# Single-pass absorption in the off-state photocurrent limit

## Result and premises

An amorphous-silicon transistor is off and lit over the exposed channel area $WL_c$. Its film has thickness $d$ and absorption coefficient $\alpha$. $P$ is the incident photon flux per unit area, counted before reflection, and $R$ is the power reflectance of the front face. The primary photocurrent then obeys

$$I\le I_0=qWL_cP(1-R)\left(1-e^{-\alpha d}\right).$$

Premises:

1. An absorbed photon creates at most one electron–hole pair.
2. There is no photoconductive gain: the contacts inject no extra carriers in response to light, and carriers do not multiply.
3. Light crosses the film once. What reaches the back face does not return.

Premise 3 is the one examined here. Premises 1 and 2 stay in force throughout.

## Where the assumption enters

**Electrical part.** Let $\psi$ be the Shockley–Ramo weighting potential of the drain, with $0\le\psi\le1$. A pair starts at one point; its electron ends at $\psi_e$ and its hole at $\psi_h$. The charge driven through the drain lead has magnitude $q|\psi_e-\psi_h|\le q$. Under steady light, therefore,

$$I\le qWL_c\int_0^d G(z)\,dz ,$$

where $G$ is the number of photons absorbed per volume and time. Premise 3 has not been used yet.

**Optical part.** Premise 3 fixes the profile as a single decaying exponential:

$$G(z)=\alpha P(1-R)e^{-\alpha z}.$$

Integration gives $I_0$. Dropping premise 3 thus changes $G(z)$ and nothing else. With absorbed fraction $A=\frac1P\int_0^dG\,dz$, the limit becomes $I\le qWL_cPA$.

## Model with a returning wave

Conventions and premises:

- Monochromatic plane wave at normal incidence, time factor $e^{-i\omega t}$, vacuum wavelength $\lambda$.
- Flat, laterally uniform film of index $N=n+i\kappa$, with $\kappa>0$.
- The same lossless dielectric, of real index $n_1$, fills the half-spaces on both sides.

Definitions:

$$k=\frac{2\pi N}{\lambda},\qquad \alpha=\frac{4\pi\kappa}{\lambda},\qquad \varphi=\frac{2\pi nd}{\lambda},\qquad u=e^{-\alpha d},$$

$$\rho=\frac{N-n_1}{N+n_1},\qquad t=\frac{2n_1}{N+n_1},\qquad R=|\rho|^2 .$$

Here $\rho$ is the amplitude reflection coefficient seen from inside the film, equal at both faces. One round trip multiplies the amplitude by $\rho^2e^{2ikd}$. Since $e^{2ikd}=u\,e^{2i\varphi}$, define

$$y=\rho^2u\,e^{2i\varphi},\qquad |y|=Ru .$$

**Forward amplitude.** At the front face the forward wave is the transmitted wave plus the returning wave reflected inward:

$$E_+=tE_0+yE_+\quad\Rightarrow\quad E_+=\frac{tE_0}{1-y}.$$

**Field in the film.**

$$E(z)=\frac{tE_0}{1-y}\left[e^{ikz}+\rho\,e^{2ikd}e^{-ikz}\right].$$

**Absorption.** The absorbed power density is $\tfrac12\omega\varepsilon_0(2n\kappa)|E|^2$ and the incident intensity is $\tfrac12c\varepsilon_0n_1|E_0|^2$. Their ratio gives

$$G(z)=P\,\alpha\,\frac{n}{n_1}\left|\frac{E(z)}{E_0}\right|^2 .$$

The prefactor is the familiar one, because

$$\frac{n}{n_1}|t|^2=\frac{4nn_1}{|N+n_1|^2}=1-R .$$

Setting the returning wave to zero recovers the single-pass profile.

## The integral

The squared bracket has three parts.

- Forward wave: $\alpha\int_0^de^{-\alpha z}dz=1-u$.
- Returning wave: $\alpha R\,u^2\int_0^de^{\alpha z}dz=Ru(1-u)$.
- Interference of the two. With $k'=2\pi n/\lambda$,

$$2\alpha u\,\mathrm{Re}\left[\rho\int_0^de^{2ik'(d-z)}dz\right]=\frac{2\alpha u}{k'}\sin\varphi\,\mathrm{Re}\left(\rho e^{i\varphi}\right).$$

Since $\alpha/k'=2\kappa/n$, define the two relative additions

$$a=Ru,\qquad b=\frac{4\kappa}{n}\,\frac{u}{1-u}\,\sin\varphi\,\mathrm{Re}\left(\rho e^{i\varphi}\right).$$

The absorbed fraction of the model is

$$A=(1-R)(1-u)\,\frac{1+a+b}{|1-y|^2}.$$

## First correction

Write $A=(1-R)(1-u)(1+\Delta)$. The quantities $a$, $b$ and $y$ all stem from the reflection at the back face. Keep terms linear in them and drop their products. With $|1-y|^{-2}\to1+2\,\mathrm{Re}\,y$,

$$\boxed{\Delta_1=Ru+\frac{4\kappa}{n}\frac{u}{1-u}\sin\varphi\,\mathrm{Re}\left(\rho e^{i\varphi}\right)+2u\,\mathrm{Re}\left(\rho^2e^{2i\varphi}\right)}$$

Reading the terms:

- **Return:** $Ru$ is the absorption of the returning wave by itself. It is positive.
- **Standing wave:** the second term compares where the field is strong with the film's extent. It takes either sign.
- **Re-entry:** the third term is the change of the forward wave when returning light reflects at the front face and joins it. It takes either sign.

The corrected photocurrent limit is $I_0(1+\Delta_1)$ to this order.

## Size for the 50 nm channel at 450 nm

The film is a model. Its assumed index is $n=$ 4.8, $\kappa=$ 1.0; the assumed index of the surrounding dielectric is $n_1=$ 1.9. For a film of 50 nm at 450 nm:

| Quantity | Value |
|---|---|
| $\alpha$ | 2.79 × 10⁵ cm⁻¹ |
| $\alpha d$ | 1.40 |
| $u=e^{-\alpha d}$ | 0.248 |
| $\varphi$ | 3.35 rad |
| $R$ | 0.205 |

The contributions to $\Delta_1$, in percent of the single-pass absorption:

| Term | Contribution (%) |
|---|---|
| Return | 5.08 |
| Standing wave | 2.38 |
| Re-entry | 7.17 |
| Sum $\Delta_1$ | 14.6 |
| Full $\Delta$, products included | 15.4 |

All three terms are positive here, so the single-pass expression lies below the model's absorption. It is no upper limit for this film once the back face reflects.

**Currents.** Assume $W=$ 20 µm, $L_c=$ 5 µm and $P=$ 10¹⁵ cm⁻² s⁻¹.

- Single pass: $I_0=$ 95.8 pA.
- With the first correction: 110 pA.
- With the full $\Delta$: 111 pA.

The relative correction does not depend on $W$, $L_c$ or $P$, which cancel in $A/[(1-R)(1-u)]$.

## Where the extra photons come from

The returning wave also alters the light leaving the film. Summing the round trips gives the total reflected and transmitted fractions

$$R_{\rm tot}=R\left|\frac{1-u\,e^{2i\varphi}}{1-y}\right|^2,\qquad T_{\rm tot}=\frac{|1-\rho^2|^2\,u}{|1-y|^2}.$$

In the single-pass count, the fraction $(1-R)u$ reaches the back face and is written off there.

| Share of incident photons | Single pass | Full model |
|---|---|---|
| Reflected | 0.205 | 0.134 |
| Absorbed | 0.598 | 0.691 |
| Leaving at the back | 0.197 | 0.175 |

Each column sums to one. Both the reflected share and the share leaving at the back are smaller in the full model. The absorbed share gains what these two lose.

## Thickness decides the sign

Keep the assumed indices and the wavelength, and vary $d$:

| $d$ (nm) | $\Delta_1$ (%) | Full $\Delta$ (%) |
|---|---|---|
| 25 | −17.5 | −15.7 |
| 50 | 14.6 | 15.4 |
| 75 | −2.63 | −2.62 |
| 100 | 2.98 | 2.99 |

The sign alternates along the table. The cause is the phase $2\varphi$ in the interference terms. At 25 nm and 75 nm the single-pass expression exceeds the model's absorption; at 50 nm and 100 nm it falls short.

The plot below shows $\Delta_1$ and the full $\Delta$ against $d$ at $\lambda=$ 450 nm, with $n=$ 4.8, $\kappa=$ 1.0 and $n_1=$ 1.9 held fixed. Both curves swing about the single-pass line, and the swings shrink as the film gets thicker. The first correction follows the full result closely in thick films and departs from it visibly in the thinnest ones.

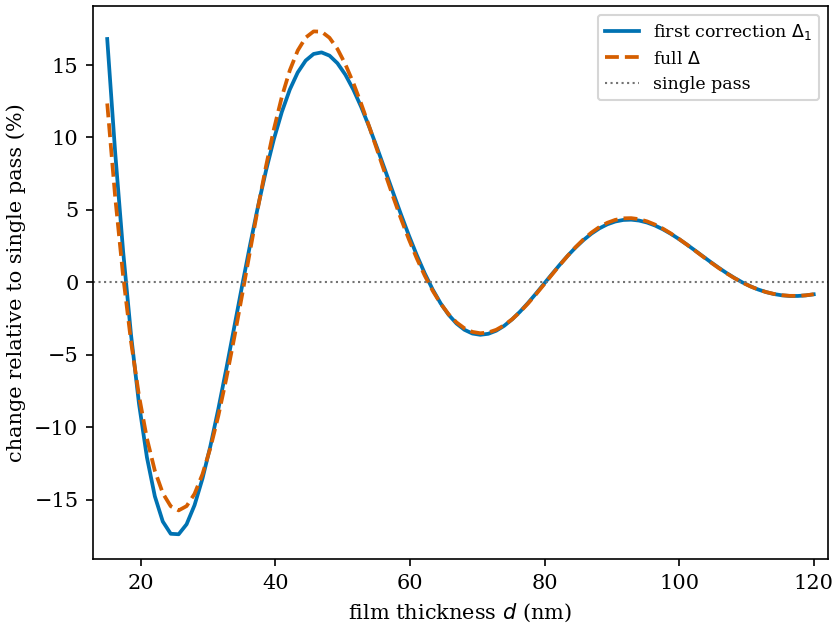

## An upper limit without the phase

The phase $\varphi$ depends on $n$ and $d$. A limit that holds for every phase, at given $\rho$, $u$ and $\kappa/n$, follows from

$$\sin\varphi\,\mathrm{Re}\left(\rho e^{i\varphi}\right)=\tfrac12\left[\mathrm{Im}\left(\rho e^{2i\varphi}\right)-\mathrm{Im}\,\rho\right]\le\tfrac12\left(\sqrt R-\mathrm{Im}\,\rho\right)$$

and from $|1-y|\ge1-Ru$. Hence

$$1+\Delta\le\frac{1+Ru+\dfrac{2\kappa}{n}\dfrac{u}{1-u}\left(\sqrt R-\mathrm{Im}\,\rho\right)}{(1-Ru)^2}.$$

For the 50 nm model film the right-hand side is 1.22. Multiplying $I_0$ by this factor gives 117 pA, an upper limit under premises 1 and 2 and the stated optical model.

Energy conservation supplies a second ceiling. Since $A\le1$, also $I\le qWL_cP=$ 160 pA. The smaller of the two ceilings applies; here it is the first.

## What happens to the linear law

For $\alpha d\ll1$ the single-pass formula becomes $I_0\simeq qWL_cP(1-R)\alpha d$, linear in $d$. Two separate points follow.

**Blue light in this film.** Here $\alpha d$ exceeds one. Replacing $1-e^{-\alpha d}$ by $\alpha d$ would multiply the single-pass current by 1.86. The exponential has to be kept.

**Weakly absorbed light.** As $\kappa\to0$ at fixed $n$ and $d$, $\rho$ becomes real and $u\to1$. The factor $u$ then no longer suppresses the return, so the full expression is needed:

$$\frac{A}{\alpha d}\to(1-R)\,\frac{1+R+2\rho\,\dfrac{\sin\varphi\cos\varphi}{\varphi}}{\left|1-\rho^2e^{2i\varphi}\right|^2}.$$

The right-hand side depends on $d$ through $\varphi$. Small $\alpha d$ alone therefore does not make the absorption proportional to thickness when the back face reflects.

If $\varphi\ll1$ as well, proportionality returns with another slope. The fraction tends to $(1+\rho)^2/(1-\rho^2)^2=1/(1-\rho)^2$, and $1-\rho=2n_1/(n+n_1)$, so

$$A\to\frac{n}{n_1}\,\alpha d .$$

The single-pass slope $(1-R)\alpha$ is thus replaced by $(n/n_1)\alpha$.

## Summary

- Premise 3 enters through the profile $G(z)$, after the electrical bound is complete.
- Its removal multiplies $I_0$ by $1+\Delta$, with first correction $\Delta_1$ as boxed.
- For the model film of 50 nm at 450 nm, $\Delta_1=$ 14.6 percent, and the limit rises.